# Evanescent states of the single-orbital chain outside its band

## Statement

**Premises.** An infinite chain has sites $n = 0, \pm1, \pm2, \dots$ with spacing $a$. Each site carries one orbital $|n\rangle$, and the orbitals are orthonormal. The Hamiltonian acts as

$$H|n\rangle = \varepsilon_0|n\rangle - t\,\bigl(|n+1\rangle + |n-1\rangle\bigr), \qquad t>0 .$$

The energy $E$ is real. The wave number $k$ may be complex, and values of $k$ that differ by a multiple of $2\pi/a$ are identified.

**Result.** Bloch solutions obey

$$E = \varepsilon_0 - 2t\cos ka .$$

For $|E-\varepsilon_0| > 2t$ define $\kappa>0$ by

$$\cosh\kappa a = \frac{|E-\varepsilon_0|}{2t}. \tag{1}$$

Then the wave numbers are

- $k = \pm i\kappa$ below the band, $E < \varepsilon_0 - 2t$;
- $k = \pi/a \pm i\kappa$ above the band, $E > \varepsilon_0 + 2t$.

With $s=+1$ below the band and $s=-1$ above it, every solution for the site amplitudes is

$$c_n = s^n\left(A\,e^{-\kappa na} + B\,e^{\kappa na}\right). \tag{2}$$

**Limits.** Let $\Delta E = |E-\varepsilon_0| - 2t > 0$ be the distance from the nearer band edge, and let $m^* = \hbar^2/(2ta^2)$. Then

$$\kappa \simeq \frac{\sqrt{2m^*\Delta E}}{\hbar}\quad (\Delta E/t\to0), \qquad \kappa a - \ln\frac{|E-\varepsilon_0|}{t} \to 0 \quad (|E-\varepsilon_0|/t\to\infty).$$

For every $\Delta E>0$ both limiting expressions lie above the $\kappa$ of equation (1).

## Proof

### 1. The amplitude equation

Write the state as $\sum_n c_n|n\rangle$. Comparing the coefficients of $|n\rangle$ in $H\psi = E\psi$ gives

$$(E-\varepsilon_0)\,c_n = -t\,(c_{n+1}+c_{n-1}). \tag{3}$$

This difference equation is also meaningful for sequences that grow with $|n|$, and it is in this sense that solutions outside the band are sought. Inserting $c_n = e^{ikna}$ and dividing by $e^{ikna}$ gives

$$E-\varepsilon_0 = -t\,(e^{ika}+e^{-ika}) = -2t\cos ka,$$

which holds for complex $k$ as well.

### 2. Where the energy is real

Put $k = q + i\eta$ with $q$ and $\eta$ real. The addition theorem for the cosine gives

$$E - \varepsilon_0 = -2t\cos qa\,\cosh\eta a + 2it\sin qa\,\sinh\eta a. \tag{4}$$

A real $E$ requires $\sin qa\,\sinh\eta a = 0$, which leaves two cases.

- If $\eta = 0$, then $E-\varepsilon_0 = -2t\cos qa$, so $|E-\varepsilon_0|\le 2t$. This is the band.
- If $\eta\neq0$, then $\sin qa=0$, so $q=0$ or $q=\pi/a$ modulo $2\pi/a$.

On the line $q=0$, equation (4) becomes $E-\varepsilon_0 = -2t\cosh\eta a < -2t$. On the line $q=\pi/a$ it becomes $E-\varepsilon_0 = +2t\cosh\eta a > 2t$. The first line therefore serves the energies below the band and the second those above it. In both cases $\cosh\eta a = |E-\varepsilon_0|/(2t)$.

Since $\cosh$ is even and increases from 1 without bound on the positive axis, this equation has one positive solution $\eta=\kappa$ and one negative solution $\eta=-\kappa$. This proves equation (1) and the list of wave numbers.

### 3. All solutions for the amplitudes

The two wave numbers give the site factors $e^{ika} = s\,e^{\mp\kappa a}$, hence the sequences $s^ne^{-\kappa na}$ and $s^ne^{\kappa na}$. They are linearly independent because their site factors differ. Equation (3) fixes the whole sequence once $c_0$ and $c_1$ are chosen, so its solution space has dimension two. The two sequences span it, which proves equation (2).

A nonzero $A$ makes $|c_n|$ unbounded as $n\to-\infty$, and a nonzero $B$ makes it unbounded as $n\to+\infty$. The infinite chain thus has no bounded state outside the band.

On a half-chain, let $c_0$ be prescribed and let equation (3) hold for $n\ge1$. Boundedness as $n\to+\infty$ then requires $B=0$, and

$$c_n = c_0\,s^n e^{-\kappa na}, \qquad n\ge 0. \tag{5}$$

Above the band the amplitude changes sign from site to site; below it the sign stays the same.

### 4. Near a band edge

Set $\delta = \Delta E/t$. Equation (1) reads $\cosh\kappa a = 1+\delta/2$. With $\cosh\kappa a = 1+2\sinh^2(\kappa a/2)$ this becomes

$$\sinh\frac{\kappa a}{2} = \frac{\sqrt\delta}{2}, \qquad \kappa = \frac{2}{a}\,\operatorname{arsinh}\sqrt{\frac{\Delta E}{4t}} . \tag{6}$$

The series $\operatorname{arsinh}y = y - y^3/6+\dots$ gives

$$\kappa a = \sqrt\delta - \frac{\delta^{3/2}}{24} + O(\delta^{5/2}).$$

The leading term is $\kappa \simeq \sqrt{\Delta E/(ta^2)}$. The band curvature is

$$\frac{d^2E}{dk^2} = 2ta^2\cos ka,$$

which equals $2ta^2$ at the lower edge, $k=0$, and $-2ta^2$ at the upper edge, $k=\pi/a$. The effective mass $\hbar^2/(d^2E/dk^2)$ therefore has the magnitude $m^*=\hbar^2/(2ta^2)$ at both edges. Substituting $ta^2=\hbar^2/(2m^*)$ gives $\kappa\simeq\sqrt{2m^*\Delta E}/\hbar$.

For $y>0$ the derivative of $\operatorname{arsinh}y$ is $1/\sqrt{1+y^2}<1$, so $\operatorname{arsinh}y<y$. Equation (6) then shows that the effective-mass expression lies above $\kappa$.

Since $\operatorname{arsinh}$ is odd and analytic at zero with a nonzero linear term, $\kappa$ is $\sqrt{\Delta E}$ times a power series in $\Delta E$ whose constant term is nonzero. Each band edge is thus a square-root branch point of $k(E)$.

### 5. Far from the band

Set $u = |E-\varepsilon_0|/t>2$. Equation (1) reads $e^{\kappa a}+e^{-\kappa a}=u$. Its root with $e^{\kappa a}>1$ is

$$e^{\kappa a} = \frac{u+\sqrt{u^2-4}}{2}.$$

Taking the logarithm and expanding in $1/u^2$ gives

$$\kappa a = \ln u + \ln\frac{1+\sqrt{1-4/u^2}}{2} = \ln u - \frac{1}{u^2} + O(u^{-4}).$$

The difference $\kappa a-\ln u$ tends to zero, as stated. Moreover $e^{\kappa a}=u-e^{-\kappa a}<u$, so $\ln u$ lies above $\kappa a$ for every $u>2$. This completes the proof. $\blacksquare$

## Numerical illustration: the 6s band of a monatomic Au chain

Model the chain by one 6s orbital per atom under the premises above, with an assumed spacing $a =$ 0.27 nm and an assumed hopping energy $t =$ 1.1 eV. Consider an energy $\Delta E =$ 0.4 eV above the top of the band, so that $E-\varepsilon_0 = 2t+\Delta E =$ 2.60 eV. The results below belong to this model.

1. Equation (1) gives $\cosh\kappa a =$ 1.182, hence $\kappa a =$ 0.5942 and $\kappa =$ 2.20 nm⁻¹.
2. The amplitude decay length is $1/\kappa =$ 0.454 nm.
3. The wave numbers are $k=\pi/a\pm i\kappa$. For the solution decaying to the right, each step to the next atom multiplies the amplitude by $-e^{-\kappa a} =$ −0.552.
4. On a half-chain with prescribed $c_0$, equation (5) gives $c_6/c_0 =$ 0.0283 at the sixth atom; the sign is positive because six sign changes cancel.

The two limiting expressions can be compared with this $\kappa$:

| Expression | $\kappa$ (nm⁻¹) | Excess over equation (1) (%) |
|---|---|---|
| Equation (1) | 2.20 | 0 |
| $\sqrt{2m^*\Delta E}/\hbar$ | 2.23 | 1.5 |
| $\ln(\lvert E-\varepsilon_0\rvert/t)/a$ | 3.19 | 45 |

The effective mass used in the second line is $m^* =$ 0.475 electron masses. Both limiting expressions lie above the value from equation (1), as proved, and at this energy the effective-mass expression is the closer of the two.

Sections 4 and 5 of the proof, the limits near a band edge and far from the band, are illustrated by plotting $\kappa$ from equation (1) and the two limiting expressions against $\Delta E$, with $a =$ 0.27 nm and $t =$ 1.1 eV held fixed. The effective-mass curve merges with equation (1) towards $\Delta E = 0$, and the logarithmic curve approaches it at large $\Delta E$. The two limiting curves cross at $\Delta E \approx$ 1.9 eV, beyond which the logarithmic expression is the closer one.

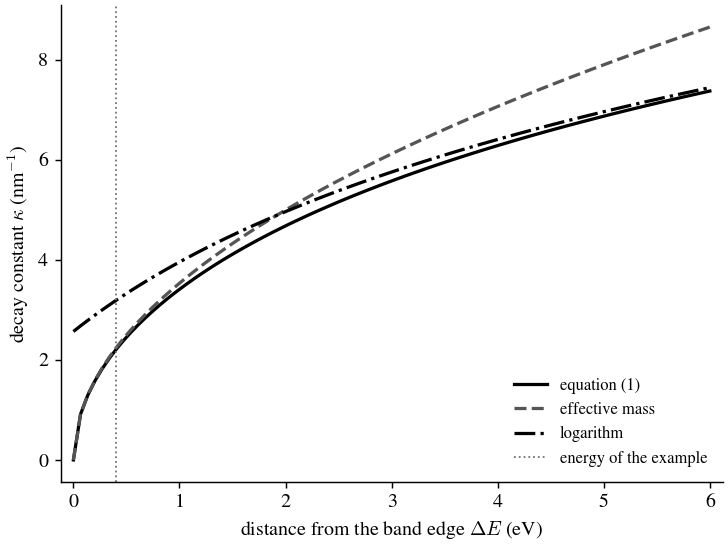

